In a model III–V alloy grown from vapour at 1070 K, two elements share the group-V sites. Let $x$ be the fraction of one of them in the solid, and $r=x_v/(1-x_v)$ its ratio to the other in the vapour. At equilibrium

$$\frac{x}{1-x}=\sqrt{r}\;e^{-[G+W(1-2x)]/RT}$$

Here $G$ is the energy cost of exchanging one element for the other, and $W=+3.98$ kJ/mol is the mixing energy, positive when unlike neighbours are unfavourable. Because $x$ appears on both sides, three shortcuts are on offer: freeze the $W$ term at its $x=0$ value, freeze it at its $x=1$ value, or drop it.

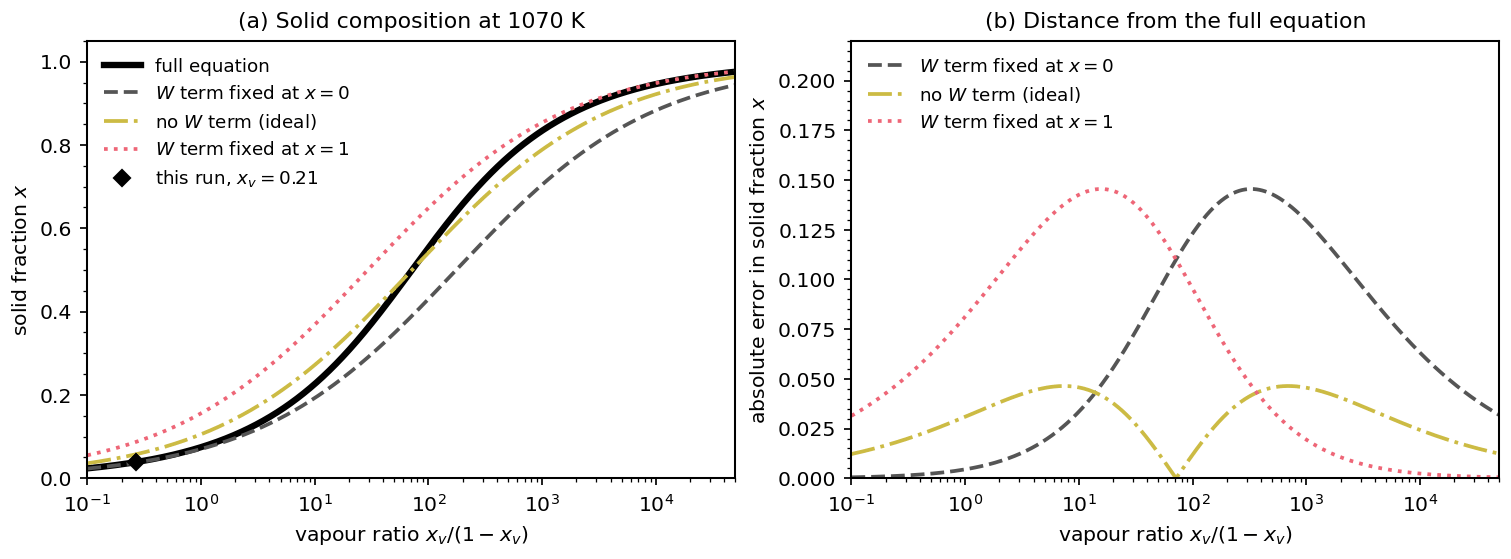

In panel (b), the lowest curve marks the best shortcut. Going from left to right, the title passes from dashed to yellow to dotted. The handovers have a simple origin. The true term, $W(1-2x)$, is halfway between its frozen value $W$ and zero at $x=1/4$. Find the first handover in (b), then read the black curve in (a) at the same $r$: it is close to that height. The second handover lies near $x=3/4$ for the same reason.

**Prediction: reverse the sign of $W$, keeping its size, $G$ and the temperature.** Unlike neighbours are now favoured.

*The shortcuts.* The yellow curve contains no $W$, so it stays put. The other two exchange places exactly: "fixed at $x=0$" takes over the present dotted line, and "fixed at $x=1$" the present dashed one.

*The full equation.* The black curve still crosses yellow where it does now, since the $W$ term vanishes at $x=1/2$. But it must start close to the upper line and finish close to the lower one, so it crosses yellow with the gentler slope instead of the steeper. The diamond rises almost to the present dotted line. Compare those two heights to see how much more of the element the solid would take up from the same vapour.

*The best shortcut.* The order of winners survives, but their territories change. At $x=1/4$ the new black curve lies midway, along the logarithmic axis, between the present dotted and yellow lines. At height 0.25 these stand at $r\approx3$ and $r\approx8$, so the first handover should move to about $\sqrt{3\times8}\approx5$. At height 0.75, yellow and dashed stand at roughly 650 and 1600, which puts the second near $10^3$.

Yellow would then be the best choice over more than two decades of $r$, compared with about one and a half now. A negative $W$ makes the solid composition respond more slowly to the vapour, so it lingers in the middle range, where leaving out the mixing term does the least harm.

The calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
